# Vertex shift, weights and mean order for a quantum dot in CT-INT

## The model

**Lecturer:** Let us fix the model before we look at your weights. A single dot level is coupled to a bath:

$$H=\varepsilon_d\,n+U n_\uparrow n_\downarrow+H_{\rm b},\qquad n=n_\uparrow+n_\downarrow,\quad U>0 .$$

Here $H_{\rm b}$ holds the bath and the hybridisation. It is quadratic and conserves spin. Energies are measured from the chemical potential, and $\beta=1/(k_BT)$. CT-INT, the continuous-time interaction expansion, expands $Z=\mathrm{Tr}\,e^{-\beta H}$ in the interaction and samples the terms. The order $k$ is the number of interaction vertices in a term.

**Student:** And the numbers for a GaAs dot?

**Lecturer:** We model the dot as a thin conducting disc in a uniform dielectric, with an assumed radius $R$ of 50 nm. Its capacitance is $C=8\epsilon\epsilon_0R$. The charging energy $(Ne)^2/2C$ has the second difference $U=e^2/C$. For $\epsilon$ we take the compiled static value for GaAs at 300 K, 12.87 (Rakita 2019), and assume that it holds at the dot's temperature of 4 K. Then $U$ is 3.51 meV and $\beta U$ is 10.2.

The hybridisation strength is $\Gamma=\pi\sum_p|V_p|^2\delta(\omega-\varepsilon_p)$, taken constant for $|\omega|<D$ and zero outside. The condition $U/(\pi\Gamma)=2$ makes $\Gamma$ equal to 0.559 meV. The half-width $D$ is assumed to be 5 meV.

**Student:** How do we get numbers with a continuous bath?

**Lecturer:** We write it as a chain and keep its first two sites. The dot couples to the first site with $V$, and the first site to the second with $t_1$:

$$V^2=\int_{-D}^{D}\frac{\Gamma}{\pi}\,d\omega=\frac{2\Gamma D}{\pi},\qquad t_1^2=\frac{1}{2D}\int_{-D}^{D}\omega^2\,d\omega=\frac{D^2}{3}.$$

All numbers below belong to this three-site model. With $\varepsilon_d=-U/2$ it is particle-hole symmetric, so $\langle n\rangle=1$. Diagonalisation over all $4^3$ states gives the double occupancy $d=\langle n_\uparrow n_\downarrow\rangle$ as 0.0493.

## Wrong attempt: no shift in the vertex

**Lecturer:** Now read out your attempt. It is wrong, and we keep it on the board under that label.

**Student:** Here it is, in four lines.

1. The vertex needs no shift to give a sampling probability, so I set $\alpha_\uparrow=\alpha_\downarrow=0$ and expand in $Un_\uparrow n_\downarrow$ around $H_0'=\varepsilon_d n+H_{\rm b}$.
2. For times $\beta>\tau_1>\dots>\tau_k>0$, Wick's theorem gives the weight
$$w_k'=(-U)^k\det g_\uparrow\,\det g_\downarrow ,$$
where $g_\sigma$ contains the propagators of $H_0'$ between the vertices.
3. The probability of a configuration is its weight divided by the sum of all weights.
4. Multiplying $U$ by $\lambda$ multiplies order $k$ by $\lambda^k$. The mean order is therefore
$$\langle k\rangle'=\left.\frac{\partial\ln Z}{\partial\lambda}\right|_{\lambda=1}=-\beta U d .$$

For the dot this is −0.503.

## The symptom

**Lecturer:** What does $k$ count?

**Student:** Vertices. So $k\ge 0$, and my mean is negative. But the derivative in line 4 is right. I checked it twice.

**Lecturer:** The derivative is right. It gives the ratio $\sum k\,w_k'/\sum w_k'$. For a probability distribution on $k=0,1,2,\dots$ this ratio can't be negative. Some of your weights must therefore be negative, and line 3 has no probability to offer.

**Student:** Then line 3 is the culprit.

**Lecturer:** Line 3 inherits the fault. **The faulty line is line 1**: it claims that the vertex needs no shift. With $\alpha_\sigma=0$ the factor $(-U)^k$ has nothing to compensate its sign. We shall see that both of your determinants are non-negative, so no odd order has a positive weight.

## The mended derivation

**Student:** If I shift the densities, don't I change the Hamiltonian?

**Lecturer:** We move terms between its parts. Introduce an auxiliary variable $s=\pm1$ and a real shift $\delta$:

$$H_U=\frac U2\sum_{s=\pm1}\left(n_\uparrow-\tfrac12-s\delta\right)\left(n_\downarrow-\tfrac12+s\delta\right).$$

The terms linear in $s$ cancel in the sum, which leaves

$$H_U=U\left[n_\uparrow n_\downarrow-\frac n2+\frac14-\delta^2\right].$$

Hence

$$H=H_0+H_U+U\left(\delta^2-\tfrac14\right),\qquad H_0=\left(\varepsilon_d+\tfrac U2\right)n+H_{\rm b}.$$

The level in $H_0$ and the constant compensate the shift. The constant multiplies every weight by the same factor, so we drop it from the weights.

**Student:** And the determinants?

**Lecturer:** Set $\alpha_\uparrow(s)=\tfrac12+s\delta$ and $\alpha_\downarrow(s)=\tfrac12-s\delta$. With your ordered times, and relative to $\mathrm{Tr}\,e^{-\beta H_0}$, the weight density is

$$w_k=\left(-\frac U2\right)^k\det D_\uparrow\,\det D_\downarrow .$$

The entries are

$$[D_\sigma]_{ii}=\langle n_\sigma\rangle_0-\alpha_\sigma(s_i),\qquad [D_\sigma]_{ij}=\langle T\,d_\sigma^\dagger(\tau_i)\,d_\sigma(\tau_j)\rangle_0\quad(i\ne j),$$

where $T$ orders the operators with the later time to the left and gives a minus sign for an exchange. The sum runs over all $s_i$ as well as over the times.

**Student:** I still see a factor $(-1)^k$. You have only put a 2 under my $U$.

**Lecturer:** Take $\delta\ge\tfrac12$ and look at one vertex with $s=+1$. For $n_\sigma=0$ or $1$,

$$n_\uparrow-\tfrac12-\delta\le0,\qquad n_\downarrow-\tfrac12+\delta\ge0 .$$

For $s=-1$ the two signs are exchanged. Each vertex thus brings one non-positive factor, and the minus sign in front of $U/2$ compensates it.

**Student:** That holds for numbers. Between the vertices the electrons hop, and fermions produce signs of their own.

**Lecturer:** So we need the hopping to produce none. Treat one spin at a time and write the bath as a finite chain that starts at the dot. A change of sign of single orbitals brings every hopping term to the form $-t_j(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j)$ with $t_j\ge0$, and leaves $n_\sigma$ on the dot unchanged. Order the creation operators in each basis state along the chain. The argument then has three steps.

- A hop between neighbours passes no other fermion of the same spin. Its operator $c_j^\dagger c_{j+1}$ has matrix elements 0 or 1, so the off-diagonal elements of $-H_{0\sigma}$ are non-negative.
- For a large enough constant $c$, the matrix $c-H_{0\sigma}$ has non-negative entries throughout. So has
$$e^{-\tau H_{0\sigma}}=e^{-c\tau}\,e^{\tau(c-H_{0\sigma})},$$
as the power series of the last factor shows.
- After its sign is taken out, each vertex factor is a diagonal matrix with non-negative entries. The trace of a product of such matrices is non-negative.

By Wick's theorem $\det D_\sigma$ is this trace divided by $\mathrm{Tr}\,e^{-\beta H_{0\sigma}}$. If $k_+$ vertices have $s=+1$ and $k_-$ have $s=-1$, then $\det D_\uparrow$ carries the sign $(-1)^{k_+}$ and $\det D_\downarrow$ the sign $(-1)^{k_-}$, unless they vanish. Their product carries $(-1)^k$, and therefore

$$w_k\ge0\qquad\text{for }\delta\ge\tfrac12 .$$

**Student:** Show me one weight.

**Lecturer:** First order, $\delta=\tfrac12$, $s=+1$, at particle-hole symmetry, where $\langle n_\sigma\rangle_0=\tfrac12$. Then $D_\uparrow=-\tfrac12$ and $D_\downarrow=\tfrac12$, so $w_1=(-U/2)(-1/4)=U/8$. The value $s=-1$ gives the same.

The three steps also settle your determinants. With $\alpha_\sigma=0$ the vertex factors are $n_\sigma$, with eigenvalues 0 and 1. Hence $\det g_\sigma\ge0$, and the sign of a non-zero $w_k'$ is $(-1)^k$.

## The mean order

**Student:** Then my derivative can be used again?

**Lecturer:** Yes, now with weights that are probabilities after normalisation. Replace $H_U$ by $\lambda H_U$ at fixed $H_0$. Cyclicity of the trace gives

$$\langle k\rangle=\left.\frac{\partial}{\partial\lambda}\ln\mathrm{Tr}\,e^{-\beta(H_0+\lambda H_U)}\right|_{\lambda=1}=-\beta\langle H_U\rangle ,$$

and with the expanded form of $H_U$

$$\boxed{\langle k\rangle=\beta U\left[\delta^2-\frac14+\frac{\langle n\rangle}{2}-d\right]}$$

**Student:** Let me test that without hybridisation. At $\varepsilon_d=-U/2$ and $\delta=\tfrac12$ the operator $-H_U$ is 0 on the empty and the doubly occupied dot, and $U/2$ on the two singly occupied states. With $y=\beta U/2$, order $k\ge1$ contributes $2y^k/k!$, and order zero contributes 4. So

$$\langle k\rangle=\frac{2y\,e^{y}}{2+2e^{y}} .$$

**Lecturer:** And the boxed formula, with $d=1/(2+2e^y)$, gives $2y(\tfrac12-d)=y\,e^y/(1+e^y)$. The two agree.

**Student:** Why not choose a large $\delta$, to be safe?

**Lecturer:** The order grows with $\delta^2$. Going from $\delta=\tfrac12$ to $\delta=1$ adds $\tfrac34\beta U$, which is 7.65 vertices here. Within the range $\delta\ge\tfrac12$ the mean order is smallest at $\delta=\tfrac12$. There it equals $\tfrac12\beta U(\langle n\rangle-2d)$, and $\langle n\rangle-2d$ is the probability of single occupancy. The mean order then lies between 0 and $\beta U/2$.

## The size of the error

**Student:** So how far off was I?

**Lecturer:** With $\delta=\tfrac12$ the right mean order is 4.60, and yours was −0.503. The double occupancy cancels in the difference:

$$\langle k\rangle-\langle k\rangle'=\beta U\left[\delta^2-\frac14+\frac{\langle n\rangle}{2}\right]=\frac{\beta U}{2},$$

which is 5.10 vertices.

**Student:** I could keep $\alpha_\sigma=0$, sample $|w_k'|$ and carry the sign along in the averages.

**Lecturer:** That is a valid procedure, and we can compute its price. Since $\det g_\sigma\ge0$, taking the modulus turns $(-U)^k$ into $U^k$. You then sample the expansion of a dot with interaction $-U$ at the same $\varepsilon_d$. The average sign is

$$\langle\mathrm{sgn}\rangle=\frac{\sum w_k'}{\sum|w_k'|}=\frac{Z(U)}{Z(-U)},$$

and the mean order of the sampled terms is $\beta U d_-$, with $d_-$ the double occupancy at interaction $-U$.

Taking the modulus of the weights leaves the average sign $Z(U)/Z(-U)$, plotted here against temperature for the three-site model, with $U$, $\Gamma$ and $D$ fixed at 3.51 meV, 0.559 meV and 5 meV. It falls by orders of magnitude on cooling, whereas with $\delta=\tfrac12$ it is 1 at every temperature.

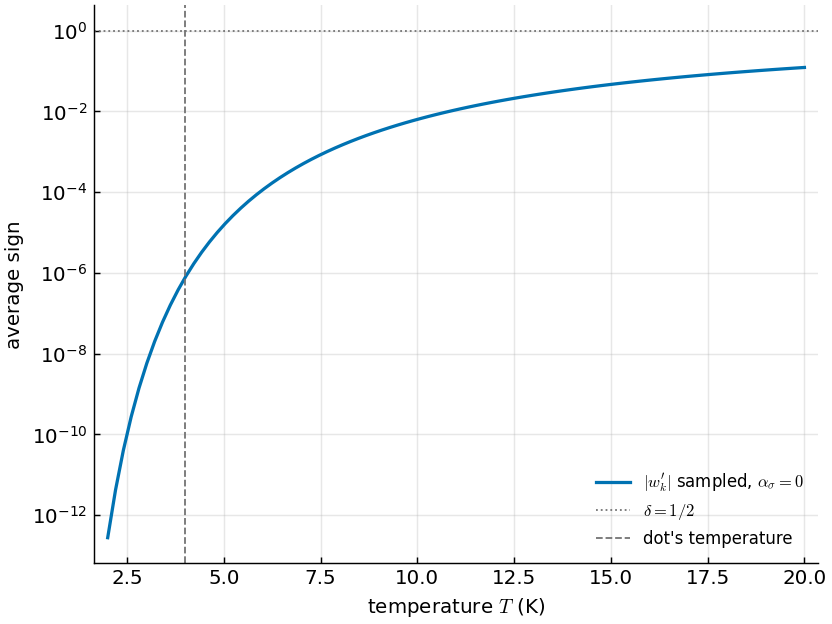

| Quantity for the model dot | Value |
|---|---|
| Mean order, $\delta=\tfrac12$ | 4.60 |
| Wrong mean order, $\alpha_\sigma=0$ | −0.503 |
| Mean order when $\lvert w_k'\rvert$ is sampled | 9.92 |
| Average sign when $\lvert w_k'\rvert$ is sampled | 7.70 × 10⁻⁷ |
| Average sign, $\delta=\tfrac12$ | 1 |

**Student:** More samples will resolve a small average sign.

**Lecturer:** Count them. The sign takes the values $\pm1$, so its variance is $1-\langle\mathrm{sgn}\rangle^2$. For a relative standard error $r$ of the average sign, the number of independent samples is

$$M=\frac{1-\langle\mathrm{sgn}\rangle^2}{r^2\langle\mathrm{sgn}\rangle^2}.$$

With $r$ set to 0.01, your version needs 1.69 × 10¹⁶ independent samples to fix the average sign. With $\delta=\tfrac12$ every sampled weight is positive, the variance of the sign is zero, and this cost disappears.